## Self-bias from a fundamental and its second harmonic in a symmetric reactor

**Question.** I want to etch SiO₂ in CF₄/Ar in a capacitive reactor whose two electrodes are identical. One electrode is driven at 13.56 MHz and 27.12 MHz together, with equal amplitudes and a fixed phase between them. Why should a dc self-bias appear at all when the reactor is symmetric? How large is it, which phase makes it vanish, and does the phase really change the ion energy if I leave both amplitudes alone?

---

**Answer.** Write the drive, with $p=\omega t$ and $\omega$ the angular frequency of the fundamental, as

$$V_\theta(p)=V_0\left[\cos(p+\theta)+\cos 2p\right].$$

Here $\theta$ is the phase of the *fundamental*. The bias is $-\tfrac{7}{16}V_0$ at $\theta=0$, zero at $\theta=\pi/4$, and $+\tfrac{7}{16}V_0$ at $\theta=\pi/2$. It arises because the waveform has unequal positive and negative peaks, while equal sheaths demand equal peaks of the discharge voltage.

### Premises

1. The discharge is one-dimensional between two surfaces of equal area $A$. All current that leaves one surface enters the other.
2. The generator is coupled through a series capacitor. The oxide on the wafer counts as a further series capacitor. Their rf voltage drops are neglected, so they add only a dc voltage.
3. The state is periodic. The ion density in each sheath is constant in time, and both sheaths have the same density profile $n(x)>0$, with $x$ measured from the surface.
4. Electrons fill the plasma up to a sharp edge at $x=s(t)$ and are absent between the surface and that edge. Negative ions stay out of the sheaths.
5. Voltage drops across the quasineutral bulk and floating drops at a collapsed sheath are neglected.
6. Singly charged positive ions reach both surfaces continuously. Electrons reach a surface only when $s=0$ there. Electron emission from the surfaces is left out.
7. The net positive charge of the two sheaths together, $Q$, is taken as constant during a period.

Let $U$ be the potential of the powered plasma-facing surface minus that of the grounded one. By premise 2,

$$U(p)=V_\theta(p)+\eta .$$

Since $V_\theta$ has zero mean, $\eta$ is the mean of $U$. This is the self-bias. A negative $\eta$ means that the powered surface is negative on average.

### Step 1: one sheath

The charge in a sheath of width $s$ is

$$q=eA\int_0^s n(x)\,dx .$$

The field vanishes at the electron edge. Gauss's law gives its magnitude at $x$ as $(e/\varepsilon_0)\int_x^s n(x')\,dx'$. Integrating over the sheath and exchanging the order of integration gives the voltage by which the plasma lies above the surface:

$$g=\frac{e}{\varepsilon_0}\int_0^s x\,n(x)\,dx .$$

Differentiating both expressions with respect to $s$ and dividing,

$$\frac{dg}{dq}=\frac{s}{\varepsilon_0A}.$$

So $g$ is a strictly increasing function of $q$, with $g(0)=0$. By premise 3, it is the same function for both sheaths.

### Step 2: both sheaths must collapse

A series capacitor passes no dc current in a periodic state. The displacement current also averages to zero over a period, so the mean particle current to the powered surface is zero. The same holds at the grounded surface by premise 1.

Positive ions arrive at each surface continuously, so electrons must arrive there as well. By premise 6 this requires $s=0$, and hence $q=0$, at some moment of each period. Each sheath therefore collapses at least once per period.

### Step 3: the bias formula

Let $q_p$ and $q_g$ be the charges of the powered and grounded sheaths. Premise 7 gives $q_g=Q-q_p$. Going from the grounded surface up to the plasma and down to the powered surface,

$$U=g(Q-q_p)-g(q_p).$$

The right-hand side strictly decreases as $q_p$ grows. By step 2, $q_p$ reaches both 0 (powered sheath collapsed) and $Q$ (grounded sheath collapsed). With $G=g(Q)$, the extremes are therefore

$$U_{\max}=G,\qquad U_{\min}=-G .$$

Define two positive peak heights of the applied waveform:

$$V_+=\max_p V_\theta,\qquad V_-=-\min_p V_\theta .$$

Then $V_++\eta=G$ and $-V_-+\eta=-G$. Adding and subtracting these equations gives

$$\boxed{\;\eta=\frac{V_--V_+}{2}\;},\qquad G=\frac{V_++V_-}{2}.$$

The bias shifts the waveform until its two peaks are equally high.

### Step 4: the two extreme phases

For $\theta=0$, put $c=\cos p$, which runs over $[-1,1]$. Using $\cos2p=2c^2-1$ and completing the square,

$$\frac{V_0(p)}{V_0}\bigg|_{\theta=0}=2c^2+c-1=2\left(c+\tfrac14\right)^2-\tfrac98 .$$

Here the numerator denotes the waveform at $\theta=0$, and the denominator its amplitude. The minimum is $-\tfrac98$, at $c=-\tfrac14$. The maximum is 2, at $c=1$. Hence $V_+=2V_0$, $V_-=\tfrac98V_0$ and

$$\eta(0)=\frac12\left(\frac98-2\right)V_0=-\frac{7}{16}V_0 .$$

For the other phases, a shift of the time variable gives

$$V_{\theta+\pi/2}(p)=-V_\theta\left(p-\tfrac{\pi}{2}\right).$$

To check it, note that $-\cos(p+\theta-\pi/2)=\cos(p+\theta+\pi/2)$ and $-\cos(2p-\pi)=\cos2p$. Advancing the fundamental by $\pi/2$ therefore turns the waveform upside down, apart from a time shift. It exchanges $V_+$ and $V_-$, so

$$\eta\left(\theta+\tfrac{\pi}{2}\right)=-\eta(\theta),\qquad \eta\left(\tfrac{\pi}{2}\right)=+\frac{7}{16}V_0 .$$

### Step 5: the phase of zero bias

Time reversal gives $V_{-\theta}(p)=V_\theta(-p)$. Reversal leaves the peaks unchanged, so $\eta(-\theta)=\eta(\theta)$. Setting $\theta=-\pi/4$ in the result of step 4,

$$\eta\left(\tfrac{\pi}{4}\right)=-\eta\left(-\tfrac{\pi}{4}\right)=-\eta\left(\tfrac{\pi}{4}\right)=0 .$$

The phase convention matters here. With $r=p+\theta$ the same drive reads $V_0[\cos r+\cos(2r-2\theta)]$. A fundamental phase of $\pi/4$ is thus equivalent to a second-harmonic phase of $-\pi/2$.

### Step 6: the bias changes steadily between the extremes

Take $0<\theta<\pi/2$ and let $p^*\in[-\pi,\pi)$ be a point where $V_\theta$ is largest. Three comparisons locate it:

- If $0<p<\pi$, replacing $p$ by $-p$ keeps $\cos2p$ and raises $\cos(p+\theta)$ by $2\sin p\sin\theta>0$. So $p^*\le0$.
- If $-\pi\le p<-\pi/2$, replacing $p$ by $-\pi-p$ keeps $\cos2p$ and raises the first cosine by $-2\cos p\cos\theta>0$. So $p^*\ge-\pi/2$.
- If $-\pi/2\le p<-\theta$, moving to $p=-\theta$ raises both cosines. So $p^*\ge-\theta$.

At $p=-\theta$ the slope is $2V_0\sin2\theta>0$, which excludes that point too. Hence $0<p^*+\theta<\pi$.

Now lower $\theta$ slightly while holding $p^*$ fixed. The value $\cos(p^*+\theta)$ rises, and the new maximum is at least as high as the new value at $p^*$. So just to the left of every such $\theta$, $V_+$ is larger than at $\theta$.

$V_+$ is also continuous, because changing $\theta$ by $\delta$ changes the waveform by at most $V_0|\delta|$. On any closed interval inside $(0,\pi/2)$ its largest value can then lie only at the left end. Thus $V_+$ strictly decreases, and continuity extends this to $[0,\pi/2]$.

Step 4 gives $V_-(\theta)=V_+(\theta+\pi/2)$. Applying the shift twice shows that $V_+$ has period $\pi$, and time reversal shows that it is even. Therefore $V_-(\theta)=V_+(\pi/2-\theta)$, which strictly increases. The bias $\eta=(V_--V_+)/2$ then rises strictly and continuously from $-\tfrac7{16}V_0$ to $+\tfrac7{16}V_0$.

### Step 7: what this does to the ion energy

Two further premises are needed. Ions cross the sheaths without collisions, with negligible entry energy, and respond only to the time-averaged field. Their energy at a surface is then $e$ times the mean sheath voltage. In addition, the ion density is now a constant $n$, the same in both sheaths.

Step 1 then gives

$$g(q)=\frac{q^2}{2e n\varepsilon_0A^2}.$$

With $y=q_p/Q$, step 3 becomes

$$U=G\left[(1-y)^2-y^2\right]=G(1-2y).$$

Solving for $y$, and using $G-\eta=V_+$, the powered sheath voltage is

$$v_p=Gy^2=\frac{(G-U)^2}{4G}=\frac{(V_+-V_\theta)^2}{2(V_++V_-)} .$$

Over one period $\langle V_\theta\rangle=0$. The two cosines are orthogonal and each contributes $V_0^2/2$ to the mean square, so $\langle V_\theta^2\rangle=V_0^2$ at every phase. The ion energies at the powered and grounded surfaces are therefore

$$E_p=e\,\frac{V_+^2+V_0^2}{2(V_++V_-)},\qquad
E_g=e\,\frac{V_-^2+V_0^2}{2(V_++V_-)} .$$

The second follows in the same way from $v_g=G(1-y)^2$ and $G+\eta=V_-$. Their difference is $E_g-E_p=e\eta$, as the mean of $U=v_g-v_p$ requires.

To see how $E_p$ moves with phase, set $a=V_+/V_0$ and $b=V_-/V_0$. Then

$$\frac{\partial}{\partial a}\,\frac{a^2+1}{2(a+b)}=\frac{a^2+2ab-1}{2(a+b)^2}>0,$$

because step 6 gives $a,b\ge\tfrac98$. The derivative with respect to $b$ is negative. As $\theta$ goes from 0 to $\pi/2$, $a$ falls and $b$ rises, so $E_p$ falls strictly. Its end values are

$$E_p(0)=\frac45\,eV_0,\qquad E_p\left(\tfrac{\pi}{2}\right)=\frac{29}{80}\,eV_0 .$$

So, under these premises, the phase does tune the ion energy while both amplitudes stay fixed.

### Numerical illustration

Take a model reactor for SiO₂ etching in CF₄/Ar that satisfies all the premises above. It is driven at 13.56 MHz and 27.12 MHz, each with amplitude $V_0=$ 200 V, and the wafer lies on the powered electrode. The gas mixture does not appear in the final formulas, so its composition is not needed.

At $\theta=\pi/4$, with $r=p+\pi/4$, the waveform is $V_0(\cos r+\sin2r)=V_0\cos r\,(1+2\sin r)$. Its stationary points satisfy $4\sin^2r+\sin r-2=0$. The root $\sin r=(\sqrt{33}-1)/8$ has both the larger $|\cos r|$ and the larger $|1+2\sin r|$, so it gives the peaks:

$$V_+=V_-=V_0\sqrt{1-\sin^2r}\,(1+2\sin r).$$

This equals 352 V. A phase $\theta$ corresponds to a time advance $\theta/\omega$ of the fundamental. The formulas then give:

| $\theta$ | Advance of fundamental (ns) | $\eta$ (V) | $E_p$ at wafer (eV) | $E_g$ at counter electrode (eV) |
|---|---:|---:|---:|---:|
| 0 | 0 | −87.5 | 160 | 72.5 |
| $\pi/4$ | 9.22 | 0 | 116 | 116 |
| $\pi/2$ | 18.4 | 87.5 | 72.5 | 160 |

Advancing the fundamental by 18.4 ns reverses the bias and lowers the model's ion energy at the wafer by 87.5 eV, with both amplitudes held at 200 V.

The ion energy at the wafer falls steadily as $\theta$ goes from 0 to $\pi/2$, while that at the counter electrode rises, and the two cross at $\theta=\pi/4$, where the bias vanishes. The curves show $E_p$, $E_g$ and their difference $e\eta=E_g-E_p$ against the phase of the fundamental, with both amplitudes fixed at $V_0=$ 200 V.

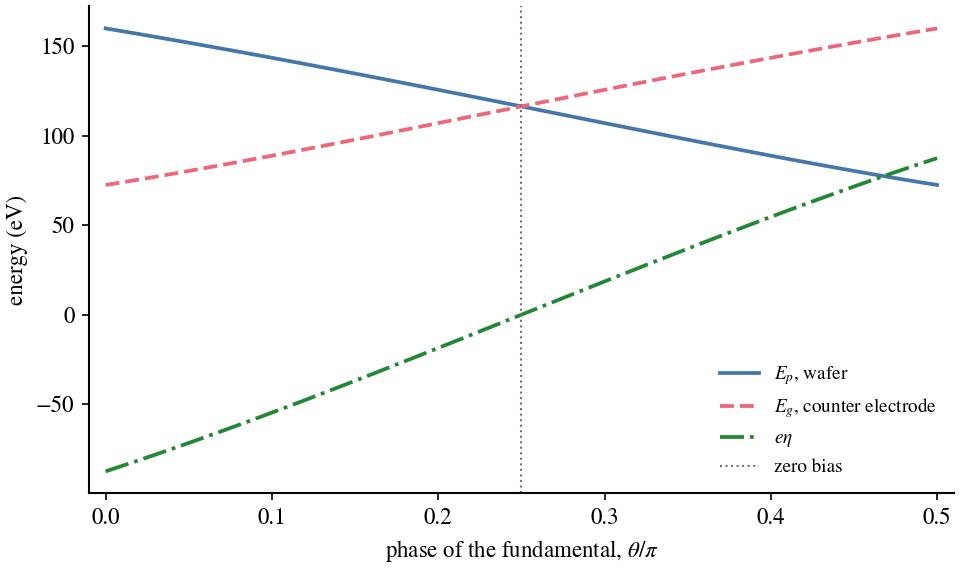

